# How does the oxidation rate of phosphorus-doped silicon respond when one condition is changed?

## Question

I am modelling the thermal oxidation of silicon that contains 1.0 × 10¹⁹ cm⁻³ of phosphorus, at 1100 °C. For the linear rate constant $L=B/A$ of the Deal–Grove law I use the vacancy-charge law

$$R\equiv\frac{B/A}{(B/A)_i}=1+g\,(v-1),\qquad v=\frac{1+c_p\,n_i/n+c_m\,n/n_i+c_d\,(n/n_i)^2}{1+c_p+c_m+c_d}.\tag{1}$$

Here $n$ is the electron concentration, and the subscript $i$ marks intrinsic silicon at the same temperature. The number $g$ is the vacancy-assisted fraction of the intrinsic rate. The numbers $c_p$, $c_m$, $c_d$ are the intrinsic abundances of $V^+$, $V^-$, $V^{2-}$ relative to the neutral vacancy $V^0$.

My model has these assumed round values: $n_i$ = 1.0 × 10¹⁹ cm⁻³, $g$ = 0.25, $c_p$ = 0.5, $c_m$ = 5 and $c_d$ = 1.

The doping is no larger than $n_i$, so can I treat the wafer as intrinsic? And which way does the enhancement move, and by how much, if I change one thing at a time: the phosphorus concentration, the dopant type, a vacancy level, the temperature or the oxidation time? I would like the argument before the numbers.

## Answer

Your parameters give $R$ = 1.151, so treating the wafer as intrinsic misses an enhancement of 15.1 %. Its response follows from three things: how far the Fermi level moves, how much charge the average vacancy carries, and what share of the rate the vacancies supply. All numbers below belong to the model with its assumed parameters.

### Premises and the law

Equation (1) rests on four premises.

1. The silicon at the interface is neutral, without band bending. The dopants are fully ionised, and their net concentration there, $N=N_D-N_A$, stays at the bulk value. Vacancies are too dilute to enter the charge balance.
2. Electrons and holes obey Boltzmann statistics, so $np=n_i^2$. Doping shifts neither the band edges nor the vacancy levels.
3. The vacancies are in equilibrium, and the concentration $[V^0]$ is independent of the Fermi level $E_F$.
4. The linear constant is $L=L_0+\kappa[V]$, where $[V]$ counts vacancies of all charges. Neither $L_0$ nor $\kappa$ depends on doping.

Put $x=n/n_i=\exp[(E_F-E_i)/k_BT]$, with $E_i$ the intrinsic Fermi level, and $y=N/n_i$. Neutrality, $n-p=N$, becomes

$$x-\frac1x=y,\qquad x=\frac{y+\sqrt{y^2+4}}{2}.\tag{2}$$

Label a vacancy by its number of extra electrons, $j=-1,0,1,2$ for $V^+,V^0,V^-,V^{2-}$. By mass action, each extra electron multiplies the concentration by a factor $x$ relative to its intrinsic value. Hence

$$[V]=[V^0]\,Z(x),\qquad Z(x)=\frac{c_p}{x}+1+c_mx+c_dx^2,$$

and $v=[V]/[V]_i=Z(x)/Z(1)$. With $g=\kappa[V]_i/L_i$, premise 4 gives $R=(1-g)+gv$, which is Eq. (1).

### The starting point and its sensitivity

Your wafer has $y=1$, so $x$ = 1.618 and $v$ = 1.602. The fraction $w_j$ of vacancies in state $j$ is the corresponding term of $Z$ divided by $Z$:

| State | $j$ | $w_j$, intrinsic | $w_j$, doped |
|---|---|---|---|
| $V^+$ | −1 | 0.067 | 0.026 |
| $V^0$ | 0 | 0.133 | 0.083 |
| $V^-$ | 1 | 0.667 | 0.673 |
| $V^{2-}$ | 2 | 0.133 | 0.218 |

The mean number of extra electrons, $\bar j=\sum_j jw_j$, is 0.867 in intrinsic silicon and 1.08 in your wafer. Differentiating Eq. (2), $Z$ and Eq. (1) in turn gives

$$\frac{d\ln x}{d\ln N}=\frac{y}{\sqrt{y^2+4}},\qquad \frac{d\ln v}{d\ln x}=\bar j,\qquad \frac{d\ln R}{d\ln v}=\frac{gv}{R}\equiv f.$$

Here $f$ is the vacancy-assisted share of the rate in the doped wafer. The chain rule gives the sensitivity to doping:

$$S\equiv\frac{d\ln R}{d\ln N}=f\,\bar j\,\frac{y}{\sqrt{y^2+4}}.\tag{3}$$

The three factors are 0.348, 1.08 and 0.447, so $S$ = 0.169. A rise of 1 % in the phosphorus concentration raises the linear constant by about 0.17 %.

Near the intrinsic limit $x=1+y/2+O(y^2)$, and

$$R=1+\tfrac12\,g\,\bar j_i\,y+O(y^2).\tag{4}$$

The effect is of first order in the doping because the intrinsic vacancy population already carries a net charge, $\bar j_i\neq0$. There is no threshold at $N=n_i$. At $y=1$ the linear term alone gives an enhancement of 10.8 %.

### Change 1: more or less phosphorus

**Reasoning.** More donors raise the Fermi level. The average vacancy is negative, so the vacancy population grows and $R$ rises. The tangent at the starting concentration $N_0$ predicts

$$\frac{\Delta R}{R}\approx S\,\frac{\Delta N}{N_0}.\tag{5}$$

The sign of the error is also predictable. Equation (2) gives $d^2x/dy^2=2(y^2+4)^{-3/2}>0$, so $x$ is convex in $y$. So are $1/x=x-y$ and $x^2$, and therefore $R$, in which all three have positive coefficients. A convex curve lies above its tangent, so Eq. (5) understates gains and overstates losses.

**Calculation.** Equations (1) and (2) give the following, with changes measured from your wafer.

| $N/N_0$ | $x$ | $v$ | $R$ | Eq. (5) | Calculated change |
|---|---|---|---|---|---|
| 1/2 | 1.28 | 1.26 | 1.064 | -8.4 % | -7.5 % |
| 2 | 2.41 | 2.55 | 1.387 | +16.9 % | +20.5 % |
| 5 | 5.19 | 7.20 | 2.551 | +67.5 % | +121.7 % |

At five times the doping, $x$ exceeds $c_m/c_d$. The state $V^{2-}$, whose concentration grows as $x^2$, has then overtaken $V^-$ as the most abundant one.

### Change 2: acceptors in place of donors

**Reasoning.** The dopants enter through the net concentration $N$. Adding as many acceptors as there are donors therefore restores $R=1$, a change of -13.1 %.

Replacing the phosphorus by the same concentration of acceptors sends $y$ to $-y$ and $x$ to $1/x$. This creates $V^+$ but removes $V^-$ and $V^{2-}$, and the balance is set by the sign of $\bar j$. A further differentiation gives

$$\frac{d\bar j}{d\ln x}=\sum_j w_j\,(j-\bar j)^2>0,$$

so $\bar j$ falls steadily as the Fermi level drops. At the new Fermi level it is still positive, 0.577. The vacancy population has thus been shrinking along the whole path, and the acceptor-doped wafer must have a smaller linear constant than the intrinsic one. The vacancy-independent path remains, so $1-g<R<1$.

**Calculation.** With $x$ = 0.618 one finds $v$ = 0.704 and $R$ = 0.926, a change of -19.5 % from your wafer. Equation (5) predicts -33.7 % and overstates the loss, as convexity requires.

The minimum of $R$ lies where the average vacancy is neutral. Setting $\bar j=0$ gives

$$2c_dx^3+c_mx^2=c_p.$$

The positive root is $x$ = 0.299. It corresponds to a net acceptor concentration of 3.05 × 10¹⁹ cm⁻³ and to $R$ = 0.892. Beyond that concentration, further acceptors raise the rate.

The full law, Eqs. (1) and (2), is compared with its first-order form, Eq. (4), in the plot of $R$ against the net doping $y$, with $g$ = 0.25, $c_p$ = 0.5, $c_m$ = 5 and $c_d$ = 1 held fixed. The two touch at the intrinsic point, and elsewhere the convex full curve lies above the straight line, giving 1.151 against 1.108 for your wafer. On the donor side it climbs ever more steeply, while on the acceptor side it passes through the shallow minimum at $y$ = −3.05, which the first-order form misses.

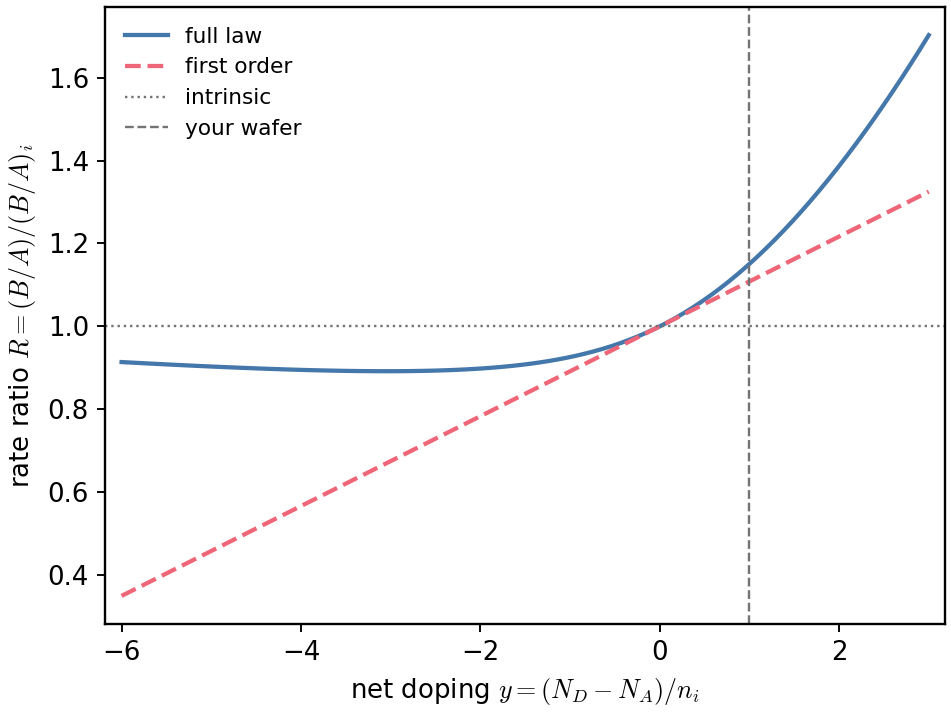

### Change 3: one reaction path is doubled

**Reasoning.** Equation (1) can be written as a weighted mean,

$$R=(1-g)\cdot1+\sum_j g\,w_{j,i}\;x^j.$$

Each path has a share $s$ of the intrinsic rate, either $1-g$ or $gw_{j,i}$, and these shares add to 1. Doping multiplies the path by a factor $m$, either 1 or $x^j$. Strengthening a path pulls the mean towards that path's $m$, so $R$ rises if $m>R$ and falls if $m<R$. For a small share the relative change on doubling is about $s(m/R-1)$.

To double the $V^+$ or the $V^{2-}$ path alone, move the corresponding level. With degeneracy factors absorbed into the donor level $E_+$ and the second acceptor level $E_{2-}$,

$$c_p=e^{(E_+-E_i)/k_BT},\qquad c_d=c_m\,e^{(E_i-E_{2-})/k_BT}.$$

Lowering $E_{2-}$ by $k_BT\ln2$ = 82.0 meV doubles $c_d$, and raising $E_+$ by the same amount doubles $c_p$. In both cases $L_0$, $\kappa$ and $[V^0]$ are held fixed, so $g$ changes as well. A third option is to double $L_0$. Since $x^2>R>1>1/x$ in your wafer, the first change should raise $R$ and the other two should lower it.

**Calculation.** In units of the old intrinsic rate, doubling a path adds $sm$ to the doped rate and $s$ to the intrinsic rate. With primes for the new values,

$$R'=\frac{R+sm}{1+s},\qquad \frac{R'-R}{R}=\frac{s}{1+s}\left(\frac mR-1\right),\qquad \frac{L'}{L}=1+\frac{sm}{R}.\tag{6}$$

| Doubled | $s$ | $m$ | Estimated change of $R$ | Calculated change of $R$ | Change of $L$ |
|---|---|---|---|---|---|
| $c_d$ | 0.0333 | 2.62 | +4.25 % | +4.11 % | +7.6 % |
| $c_p$ | 0.0167 | 0.618 | -0.77 % | -0.76 % | +0.9 % |
| $L_0$ | 0.750 | 1 | -9.82 % | -5.61 % | +65.2 % |

The estimate is too large in magnitude by the factor $1+s$. The rate $L$ itself rises in all three cases. In the last two $R$ falls because the intrinsic reference gains proportionally more than the doped wafer.

### Change 4: a lower temperature

This change needs further premises. Let $\beta=1/k_BT$, and let $q=g/(1-g)$ be the ratio of the vacancy-assisted to the vacancy-independent rate in intrinsic silicon. Assume

$$n_i\propto e^{-\beta E_n},\qquad q\propto e^{-\beta E_q},$$

with $c_p$, $c_m$, $c_d$ independent of temperature. The energy $E_q$ is the activation energy of the vacancy-assisted rate minus that of $L_0$. I take an assumed $E_n$ = 0.7 eV and compare two assumed values of $E_q$, 0.5 eV and 2 eV.

**Reasoning.** Cooling has two opposing effects. It lowers $n_i$, which raises $y$ just as added phosphorus would. It also lowers $q$, which takes weight away from the paths that respond to doping.

Writing $R=(1+qv)/(1+q)$ gives $\partial\ln R/\partial\ln q=f-g$ at fixed $v$. Together with Eq. (3), this yields

$$\frac{d\ln R}{d\beta}=S\,E_n-(f-g)\,E_q.\tag{7}$$

Here $f-g=g(1-g)(v-1)/R$ = 0.0982 is positive. Slight cooling therefore increases the enhancement if $E_q$ lies below

$$E_q^*=\frac{S\,E_n}{f-g},$$

and decreases it if $E_q$ lies above. For your wafer $E_q^*$ = 1.20 eV, which is between the two assumed values. Towards the intrinsic limit, Eq. (4) gives $S\to g\bar j_iy/2$ and $f-g\to(1-g)g\bar j_iy/2$, so the threshold tends to $E_n/(1-g)$ = 0.933 eV.

**Calculation.** Cooling to 1000 °C raises $\beta$ by 0.664 eV⁻¹. The intrinsic concentration drops to 6.28 × 10¹⁸ cm⁻³, so that $x$ = 2.07 and $v$ = 2.12. The estimate of $\Delta R/R$ is Eq. (7) times $\Delta\beta$.

| $E_q$ (eV) | New $g$ | New $R$ | Estimate | Calculated change |
|---|---|---|---|---|
| 0.5 | 0.193 | 1.216 | +4.6 % | +5.7 % |
| 2 | 0.0812 | 1.091 | -5.2 % | -5.2 % |

Each new $R$ is relative to intrinsic silicon at the new temperature. The vacancy ratio $v$ rises by the same amount in both rows, yet $R$ moves in opposite directions. Equation (1) thus needs the temperature dependence of $g$ before it can fix the sign of this response.

### Change 5: a longer oxidation

Take the Deal–Grove law with zero initial oxide and a parabolic constant $B$ that is independent of doping. The thickness $X$ after a time $t$ obeys

$$\frac{X^2}{B}+\frac XL=t,\qquad X=\sqrt{Bt+\frac{A^2}{4}}-\frac A2,\qquad A=\frac BL=\frac{A_i}{R}.\tag{8}$$

**Reasoning.** Time leaves $R$ unchanged, but it changes how much of $R$ appears in the thickness. Doping acts on the reaction term $X/L$, while the diffusion term $X^2/B$ takes a growing share of the total. Differentiating at fixed $t$ and $B$ gives

$$\eta\equiv\frac{\partial\ln X}{\partial\ln L}=\frac{A}{A+2X}.$$

The relative gain in thickness should therefore start at $R-1$ and decay towards zero. Evaluating $\eta$ for the intrinsic wafer gives the estimate $X/X_i\approx R^{\eta}$.

**Calculation.** Take the assumed values $L_i$ = 0.1 nm/s and $B$ = 10 nm²/s, so that $A_i$ = 100 nm.

| $t$ (s) | $X_i$ (nm) | $X$ (nm) | Estimated gain | Calculated gain |
|---|---|---|---|---|
| 100 | 9.2 | 10.3 | 12.6 % | 12.3 % |
| 1000 | 61.8 | 65.6 | 6.5 % | 6.1 % |
| 10000 | 270.2 | 275.7 | 2.2 % | 2.1 % |

At long times the difference between the square roots in Eq. (8) for the two wafers vanishes, leaving

$$X-X_i\to\frac{A_i}{2}\left(1-\frac1R\right).$$

The relative gain tends to zero, while the doped wafer's lead in thickness approaches a constant 6.54 nm.